# Stability limit of multivariable EWMA control with metrology delay

## The loop and its dimensionless groups

A run-to-run controller sets the recipe of each wafer from measurements on earlier wafers. Number the runs by $k$, and let the recipe $\mathbf u(k)$ and the result $\mathbf y(k)$ be real vectors with the same number of components. The process is taken to be linear, with a constant gain matrix $B$ and an offset $\mathbf a(k)$. The controller holds a constant, invertible model gain $G$ and an estimate $\hat{\mathbf a}(k)$ of the offset, and aims at a fixed target $\mathbf y^*$ with no bounds on the recipe:

$$\mathbf y(k)=B\,\mathbf u(k)+\mathbf a(k),\qquad \mathbf u(k)=G^{-1}[\mathbf y^*-\hat{\mathbf a}(k)].\tag{1}$$

Every wafer is measured, with a fixed delay of $d$ runs: when the recipe of run $k+1$ is computed, the newest result is that of run $k-d$. The estimate is an exponentially weighted moving average (EWMA) with one weight $\lambda$ for all components,

$$\hat{\mathbf a}(k+1)=(1-\lambda)\,\hat{\mathbf a}(k)+\lambda\,[\mathbf y(k-d)-G\,\mathbf u(k)].\tag{2}$$

An average has $0<\lambda\le1$. The algebra below needs just $\lambda>0$, so a limit above 1 means that every such weight is stable.

Define the error $\mathbf e=\mathbf y-\mathbf y^*$ and the matrix $M=BG^{-1}$. Since $G\mathbf u(k)=\mathbf y^*-\hat{\mathbf a}(k)$, Eq. (2) adds $\lambda\mathbf e(k-d)$ to the estimate in each run. Taking the difference of Eq. (1) between successive runs gives

$$\mathbf e(k+1)=\mathbf e(k)-\lambda M\,\mathbf e(k-d)+\mathbf a(k+1)-\mathbf a(k).\tag{3}$$

The pairing of the delayed result with the current recipe in Eq. (2) is a premise of all that follows. With $\mathbf u(k-d)$ in its place, the same steps at constant offset give the different recursion $\mathbf e(k+1)=(1-\lambda)\mathbf e(k)+\lambda(I-M)\mathbf e(k-d)$, where $I$ is the identity.

The loop is called stable if, at constant offset, every solution of Eq. (3) tends to zero. Solutions are sums of terms $z^k$, multiplied by polynomials in $k$ at repeated roots, where $\det[z^d(z-1)I+\lambda M]=0$. Bringing $M$ to triangular form splits the determinant into one factor for each eigenvalue $m$:

$$z^d(z-1)=-\mu,\qquad \mu=\lambda m=g\,\mathrm e^{i\theta},\qquad g=\lambda|m|,\quad -\pi<\theta\le\pi.\tag{4}$$

Stability means $|z|<1$ for all roots of all factors, whether or not $M$ is diagonalisable.

The element $B_{ij}$ has the unit of output $i$ divided by that of input $j$. A change of input units multiplies $B$ and $G$ on the right by the same matrix and leaves $M$ unchanged. A change of output units is a similarity transformation of $M$ and leaves its eigenvalues unchanged. The time $\Delta t$ between runs does not appear in Eq. (3). Each mode is therefore governed by three pure numbers: the loop gain $g$, the phase $\theta$ and the delay $d$. Two abbreviations will be used, the effective lag and the distance of the phase from a right angle:

$$\tau=d+\tfrac12,\qquad \varphi=\frac\pi2-|\theta|.$$

## The stability limit

If $m=0$, then $z=1$ is a root and the loop is not stable. For $m\ne0$ we follow the roots as $g$ rises from zero at fixed $\theta$. With $z=\mathrm e^s$, Eq. (4) becomes

$$2\,\mathrm e^{\tau s}\sinh(s/2)=-\mu .$$

As $g\to0$, $d$ roots tend to $z=0$ and one tends to $z=1$. For the latter, the left side is $s+\tau s^2+O(s^3)$, and inversion gives $s=-\mu-\tau\mu^2+O(\mu^3)$, a series with real coefficients. The decay rate per run, defined from the root of largest modulus as $\Gamma=-\ln\max|z|$, is then

$$\Gamma=g\cos\theta+\tau g^2\cos2\theta+O(g^3).\tag{5}$$

At small gain the mode is stable for $|\theta|<\pi/2$ and unstable for $|\theta|>\pi/2$. At $|\theta|=\pi/2$ the second term gives $\Gamma\simeq-\tau g^2$, which is unstable too.

A root lies on the unit circle, $s=i\omega$ with $0<|\omega|\le\pi$, when

$$\mu=2\sin(\omega/2)\,\mathrm e^{i(\tau\omega-\pi/2)}.$$

The modulus of this equation requires $g=2\sin(|\omega|/2)$. Its phase requires $\tau|\omega|=\pi/2\pm\theta$ modulo $2\pi$, the sign being that of $\omega$. The direction of the crossing follows from the logarithmic derivative $\mathrm d\ln g/\mathrm ds=\tau+\tfrac12\coth(s/2)$, which on the circle equals $\tau-\tfrac i2\cot(\omega/2)$. Using $\tfrac14\cot^2(\omega/2)=g^{-2}-\tfrac14$ and $\tau^2-\tfrac14=d(d+1)$, we find

$$\frac{\mathrm d\ln|z|}{\mathrm d\ln g}=\frac{\tau g^2}{1+d(d+1)g^2}>0\qquad\text{at }|z|=1.\tag{6}$$

Every crossing is outward, so stability once lost is not regained at higher gain. For $|\theta|<\pi/2$ the first crossing is the one with the smallest $|\omega|$, namely $\omega_c=\varphi/\tau$. Hence **the loop is stable if and only if every eigenvalue of $M$ is nonzero, has $|\theta|<\pi/2$, and satisfies**

$$\lambda|m|<g_c=2\sin\frac{\varphi}{2\tau}=2\sin\frac{\pi/2-|\theta|}{2d+1}.\tag{7}$$

The limiting weight $\lambda_c$ is the smallest value of $g_c/|m|$ among the eigenvalues. At that weight the critical mode oscillates with a period of $2\pi\tau/\varphi$ runs, which is $4d+2$ runs for a real eigenvalue.

## Short and long delay

Without delay, Eq. (7) gives $g_c=2\cos\theta$, which describes the disc $|1-\mu|<1$. A delay of one run gives $g_c=2\sin(\varphi/3)$. By the triple-angle formula the ratio of the two limits is

$$\frac{g_c(d=1)}{g_c(d=0)}=\frac{1}{3-4\sin^2(\varphi/3)}.$$

The first run of delay thus reduces the limit to one half for a real eigenvalue, and the fraction falls to one third as $|\theta|\to\pi/2$.

For long delay the argument of the sine is small, and

$$g_c=\frac{\varphi}{\tau}\left[1-\frac{\varphi^2}{24\tau^2}+O(\tau^{-4})\right].\tag{8}$$

The half run in $\tau$ absorbs the first-order correction: written in terms of $d$, the same expansion begins $(\varphi/d)[1-1/(2d)+\dots]$.

In this regime the three groups reduce to two, $\tau g$ and $\theta$. With $S=\tau s$ held fixed, the characteristic equation reads $S\mathrm e^S[1+S^2/(24\tau^2)+\dots]=-\tau\mu$. Its limit is the characteristic equation of

$$\frac{\mathrm d\mathbf e}{\mathrm dt}=-\kappa M\,\mathbf e(t-t_d),\qquad \kappa=\frac{\lambda}{\Delta t},\quad t_d=\tau\,\Delta t,$$

and the leading term of Eq. (8) becomes $\kappa|m|t_d<\varphi$. Because $g_c<\varphi/\tau$, processing wafers faster at a fixed lag time $t_d$ cannot raise the permitted correction rate $\kappa$ above $\varphi/(|m|t_d)$.

The crossover to the long-delay law is located by the inequalities $x-x^3/6<\sin x<x$ for $x>0$, which give

$$0<1-\frac{\tau g_c}{\varphi}<\frac{\varphi^2}{24\tau^2}.$$

For all $d\ge1$ and all admissible phases the right side is at most $\pi^2/216$, or 4.57 %. For $d=0$ and $\theta=0$ the shortfall is $1-2/\pi$, or 36.3 %. For $\theta=0$ the crossover therefore lies between no delay and a delay of one run, as the table shows.

| $d$ | $g_c$ at $\theta=0$ | $\varphi/\tau$ at $\theta=0$ | $g_c$ at $\theta=\pi/3$ | $\varphi/\tau$ at $\theta=\pi/3$ |
|---|---|---|---|---|
| 0 | 2 | 3.14 | 1 | 1.05 |
| 1 | 1 | 1.05 | 0.347 | 0.349 |
| 2 | 0.618 | 0.628 | 0.209 | 0.209 |
| 5 | 0.285 | 0.286 | 0.0952 | 0.0952 |

Solved for the delay at a given gain $g<2$, Eq. (7) reads $d+\tfrac12<\varphi/[2\arcsin(g/2)]$. Any fixed positive weight is thus made unstable by a sufficiently long delay.

## Small and large phase

Expanding Eq. (7) about a real eigenvalue gives

$$g_c=2\sin\frac{\pi}{4\tau}-\frac{|\theta|}{\tau}\cos\frac{\pi}{4\tau}-\frac{\theta^2}{4\tau^2}\sin\frac{\pi}{4\tau}+O(|\theta|^3).\tag{9}$$

For $d=0$ the cosine vanishes and $g_c\simeq2-\theta^2$, so a small phase costs gain in second order. For every $d\ge1$ it costs gain in first order. In particular, $d=1$ gives $g_c\simeq1-|\theta|/\sqrt3-\theta^2/18$.

The corner at $\theta=0$ has a simple origin. For a real eigenvalue and $d\ge1$, two distinct roots, at $\omega=\pm\pi/(2\tau)$, reach the circle at the same gain. A phase lowers the crossing gain of one and raises that of the other, and the limit follows the lower of the two.

At the other end of the range, $\varphi\to0$, the argument of the sine is small for every delay. Equation (8) then holds as an expansion in $\varphi$, even for $d=0$. The limit vanishes linearly as $\varphi/\tau$, and the period of the critical oscillation diverges as $1/\varphi$. For $d\ge1$ the bound found above keeps $g_c$ within 4.57 % of this straight line over the whole range of phase, so no intermediate regime separates the two ends.

The exact limit of Eq. (7) is compared in the figure with the straight lines $\varphi/\tau$ for $d=0$ and $d=1$, and is also drawn for $d=2$; a mode is stable below the exact curve for its delay. Without delay the limit has a rounded maximum at $\theta=0$, 36.3 % below the line, and approaches the line only towards $|\theta|=\pi/2$. One run of delay halves the maximum, turns it into a corner and brings the limit close to the line at every phase.

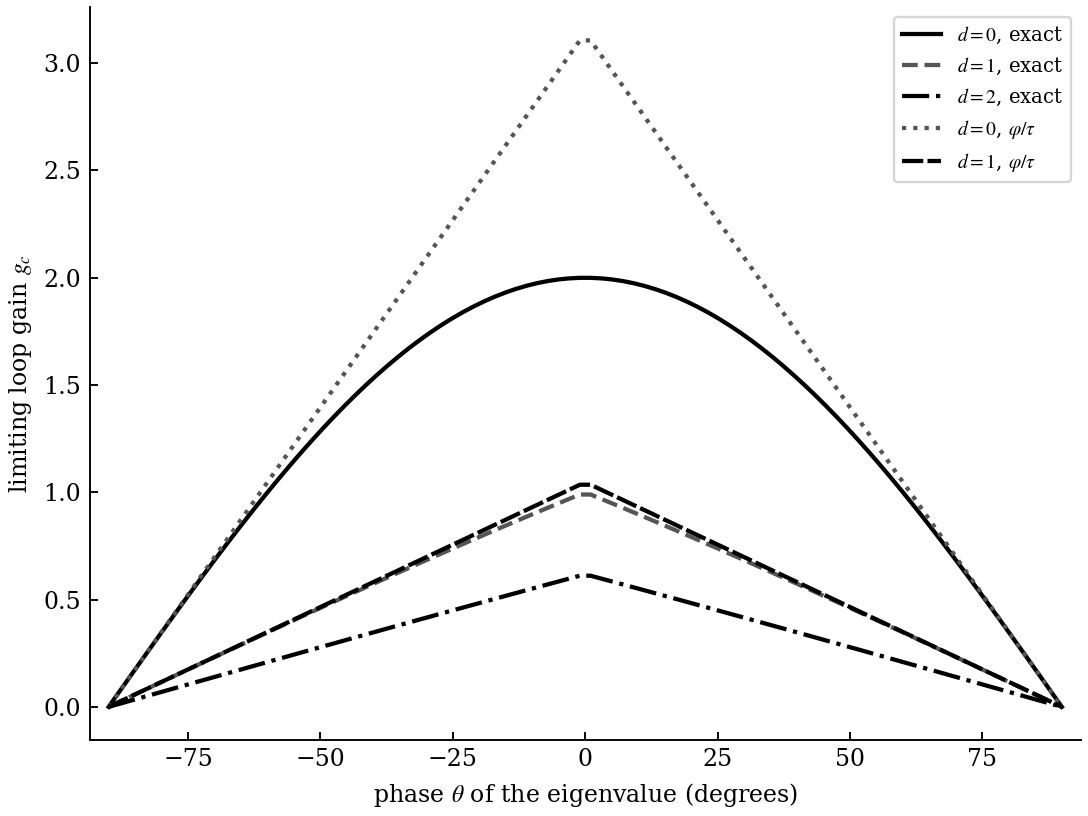

## Small and large gain

**Slow loop.** For $g\to0$ the decay rate is $g\cos\theta$, independent of the delay. The delay first appears in the correction $\tau g^2\cos2\theta$ of Eq. (5), which changes sign at $|\theta|=\pi/4$. At a given gain and phase, and as long as $\tau g$ is sufficiently small, a longer delay speeds up the decay of a mode with $|\theta|<\pi/4$ and slows that of a mode with $\pi/4<|\theta|<\pi/2$.

**Fastest decay.** For $d\ge1$, the derivative of the polynomial $z^{d+1}-z^d+\mu$ vanishes at $z_*=d/(d+1)$, whatever the value of $\mu$. By the Gauss–Lucas theorem, $z_*$ lies in the convex hull of the roots. At least one root therefore has $|z|\ge z_*$, and

$$\Gamma\le\ln(1+1/d)$$

for every weight and every eigenvalue.

A real positive eigenvalue attains this bound. For it Eq. (4) reads $g=z^d(1-z)$, whose right side has its maximum on $0<z<1$ at $z_*$. The two positive roots merge there at the gain

$$g_*=\frac{d^d}{(d+1)^{d+1}}=\frac{1}{\mathrm e\,\tau}\left[1+\frac{1}{24\tau^2}+O(\tau^{-4})\right].\tag{10}$$

The expansion follows from $\ln g_*=f(\tau-\tfrac12)-f(\tau+\tfrac12)\simeq-f'(\tau)-f'''(\tau)/24$ with $f(x)=x\ln x$. At $g=g_*$ the substitution $z=z_*w$ makes the polynomial proportional to $(w-1)^2(1+2w+\dots+d\,w^{d-1})$. The second factor has positive, strictly increasing coefficients, so by the Eneström–Kakeya theorem its roots have $|w|<1$. The double root thus sets the decay rate.

Above $g_*$ no positive root remains, and every term $z^k$ oscillates. The gain $g_*$ is therefore the crossover from monotonic to oscillating decay. The ratio $g_c/g_*$ is 4 for $d=1$ and tends to $\pi\mathrm e/2$ = 4.27 for long delay.

Near a right angle the optimum lies elsewhere. Take $g$ of order $\varphi\ll1$ at fixed delay. Then $\cos\theta\simeq\varphi$ and $\cos2\theta\simeq-1$, and the cubic term of Eq. (5), proportional to $g^3\cos3\theta$, is of fourth order. Hence

$$\Gamma=g\varphi-\tau g^2+O(\varphi^4).$$

To leading order the best gain is $\varphi/(2\tau)$, half the limit, and the best rate is $\varphi^2/(4\tau)$. The stable range shrinks as $\varphi$, while the shortest settling time grows as $\varphi^{-2}$.

**Near the limit.** Evaluating Eq. (6) at $g_c$ gives, to first order in the distance from the limit,

$$\Gamma\simeq\frac{\tau g_c^2}{1+d(d+1)g_c^2}\left(1-\frac{g}{g_c}\right).\tag{11}$$

The settling time $1/\Gamma$ thus diverges at both ends of the stable range, as $1/g$ at the lower end and as $1/(g_c-g)$ at the upper end.

**Drift.** If the offset grows by a constant vector $\mathbf r$ in each run, a stable loop settles, by Eq. (3), at

$$\mathbf e_\infty=\frac{1}{\lambda}M^{-1}\mathbf r.\tag{12}$$

The delay is absent from this expression but restricts it through $\lambda<\lambda_c$. Project Eq. (12) on a left eigenvector of $M$, and call the projected drift $r_m$. The projected error has modulus $|r_m|/g$, which exceeds $\tau|r_m|/\varphi$ at every stable weight. This floor grows in proportion to the effective lag.

## Weak and strong mismatch in two-zone polishing

Consider a model of copper chemical-mechanical polishing (CMP). The outputs are the thicknesses removed at the centre and at the edge of the wafer, and the inputs are the pressures in two zones of the carrier head. Assume the gains

$$G=K\begin{pmatrix}1&c\\c&1\end{pmatrix},\qquad B=bK\begin{pmatrix}1+\delta&c+\varepsilon\\c-\varepsilon&1-\delta\end{pmatrix}.$$

Here $K$ is a thickness removed per unit pressure, and $0\le c<1$ is the modelled coupling between the zones. The controller's model omits an overall rate factor $b>0$, an imbalance $\delta$ of the direct gains and an asymmetry $\varepsilon$ of the cross gains.

The dimensional constant $K$ cancels from $M$. Multiplying out gives $\operatorname{tr}M=2b$ and $\det M=b^2(1+\sigma)$, so that

$$m=b\left(1\pm\sqrt{-\sigma}\right),\qquad \sigma=\frac{\varepsilon^2-\delta^2}{1-c^2}.\tag{13}$$

The coupling and the two shape errors enter through the single group $\sigma$. The rate factor leaves the phase unchanged, so $\lambda_c\propto1/b$. The eigenvalues change from a real to a complex pair at $|\varepsilon|=|\delta|$.

**Imbalance dominant.** For $\sigma<0$ put $\rho=\sqrt{-\sigma}$. While $\rho<1$, both eigenvalues are positive and the larger sets the limit,

$$\lambda_c=\frac{2\sin[\pi/(4\tau)]}{b(1+\rho)}.$$

For $\rho\ge1$ the smaller eigenvalue is zero or negative, and no weight is stable.

**Asymmetry dominant.** For $\sigma>0$ put $\eta=\sqrt\sigma$. Then $|m|=b\sqrt{1+\eta^2}$ and $\tan|\theta|=\eta$, so

$$\lambda_c=\frac{2}{b\sqrt{1+\eta^2}}\,\sin\frac{\arctan(1/\eta)}{2\tau}.\tag{14}$$

This is positive for every $\eta$: a small enough weight stabilises any asymmetry. For weak mismatch and $d=1$, insert $|\theta|=\eta+O(\eta^3)$ in Eq. (9) and multiply by $1-\eta^2/2$:

$$\lambda_c=\frac1b\left[1-\frac{\eta}{\sqrt3}-\frac59\eta^2+O(\eta^3)\right].\tag{15}$$

For $d=1$ both branches thus fall away from $\sigma=0$ as $\sqrt{|\sigma|}$, and the limit has a cusp at its maximum $1/b$.

For strong mismatch, $\varphi=1/\eta-1/(3\eta^3)+\dots$, and Eq. (8) gives

$$\lambda_c=\frac{1}{b\tau\eta^2}\left[1-\left(\frac56+\frac{1}{24\tau^2}\right)\frac1{\eta^2}+O(\eta^{-4})\right].\tag{16}$$

One factor $1/\eta$ comes from the growing modulus and the other from the shrinking $\varphi$. The leading term of Eq. (16) meets the zero-mismatch value of Eq. (14) at

$$\eta_\times=\left[2\tau\sin\frac{\pi}{4\tau}\right]^{-1/2}.$$

This crossover is 1 for $d=0$, $\sqrt{2/3}$ for $d=1$, and $\sqrt{2/\pi}$ in the limit of long delay.

As $c\to1$ the two pressures have nearly the same modelled effect, and fixed shape errors with $|\varepsilon|\ne|\delta|$ become a strong mismatch. If asymmetry dominates, $\lambda_c$ vanishes as $(1-c^2)/[b\tau(\varepsilon^2-\delta^2)]$. If imbalance dominates, stability is lost altogether once $1-c^2\le\delta^2-\varepsilon^2$.

## Numbers for metrology one wafer behind

Let the inline thickness gauge measure wafer $k$ while wafer $k+1$ is being polished, so that $d=1$ and $\tau=3/2$. Take the assumed model parameters $b$ = 1.2, $c$ = 0.6, $\delta$ = 0.1 and $\varepsilon$ = 0.2, with an assumed interval of 90 s between wafers. The results that follow are those of this model.

Equation (13) gives a complex pair with $\eta$ = 0.217, below the crossover $\eta_\times$ = 0.816. The modulus is $|m|$ = 1.23 and the phase is $|\theta|$ = 12.2°. Equation (7) then gives $g_c$ = 0.874 and

**$\lambda_c$ = 0.712.**

At this weight the thickness error oscillates with a period of 6.94 wafers, or 625 s. The weak-mismatch expansion (15) gives 0.707 for the limit, and the leading long-delay term of Eq. (8) gives 0.737.

Without delay the limit would be 1.59, so that every weight up to 1 would be stable. With the gauge two wafers behind it would be 0.437. At $d=1$, the whole range $0<\lambda\le1$ is stable if the rate factor is below 0.855.

For $d=1$, Eq. (4) is a quadratic with the roots

$$z=\tfrac12\left(1\pm\sqrt{1-4\lambda m}\right),\tag{17}$$

against which the expansions in the gain can be compared.

| $\lambda$ | $\Gamma$ per wafer from Eq. (17) | Expansion | Regime |
|---|---|---|---|
| 0.05 | 0.0659 | 0.0651 | slow loop, Eq. (5) |
| 0.68 | 0.0209 | 0.0205 | just below the limit, Eq. (11) |
| 0.75 | −0.0235 | −0.0240 | just above the limit, Eq. (11) |

The last row shows the effect of the phase. Treating the eigenvalues as real numbers of the same modulus would put the limit at $1/|m|$ = 0.814 and admit the weight 0.75. At that weight the oscillation in fact grows by a factor $\mathrm e$ every 42.6 wafers.

Minimising the larger modulus in Eq. (17) numerically gives the fastest decay at $\lambda$ = 0.234, less than half the limit. The rate there is 0.394 per wafer, compared with the bound $\ln2$ = 0.693 that a real eigenvalue attains. This weight remains stable for delays of up to 4 wafers.

Assume further that the removal drifts by −1 nm per wafer at the centre and by −2 nm per wafer at the edge. At the weight of fastest decay, Eq. (12) gives a steady error vector of length 7.60 nm. No stable weight brings this length below 2.50 nm.

With the other parameters fixed, the crossover to strong mismatch is reached at a coupling of $c$ = 0.977. At an assumed coupling of 0.999, the mismatch is $\eta$ = 3.87 and Eq. (14) gives $\lambda_c$ = 0.0350, against 0.0349 from Eq. (16).

Exchanging the values of $\delta$ and $\varepsilon$ moves the model to the real branch. Its limit at the original coupling is then 0.685, and no weight is stable once the coupling reaches 0.985.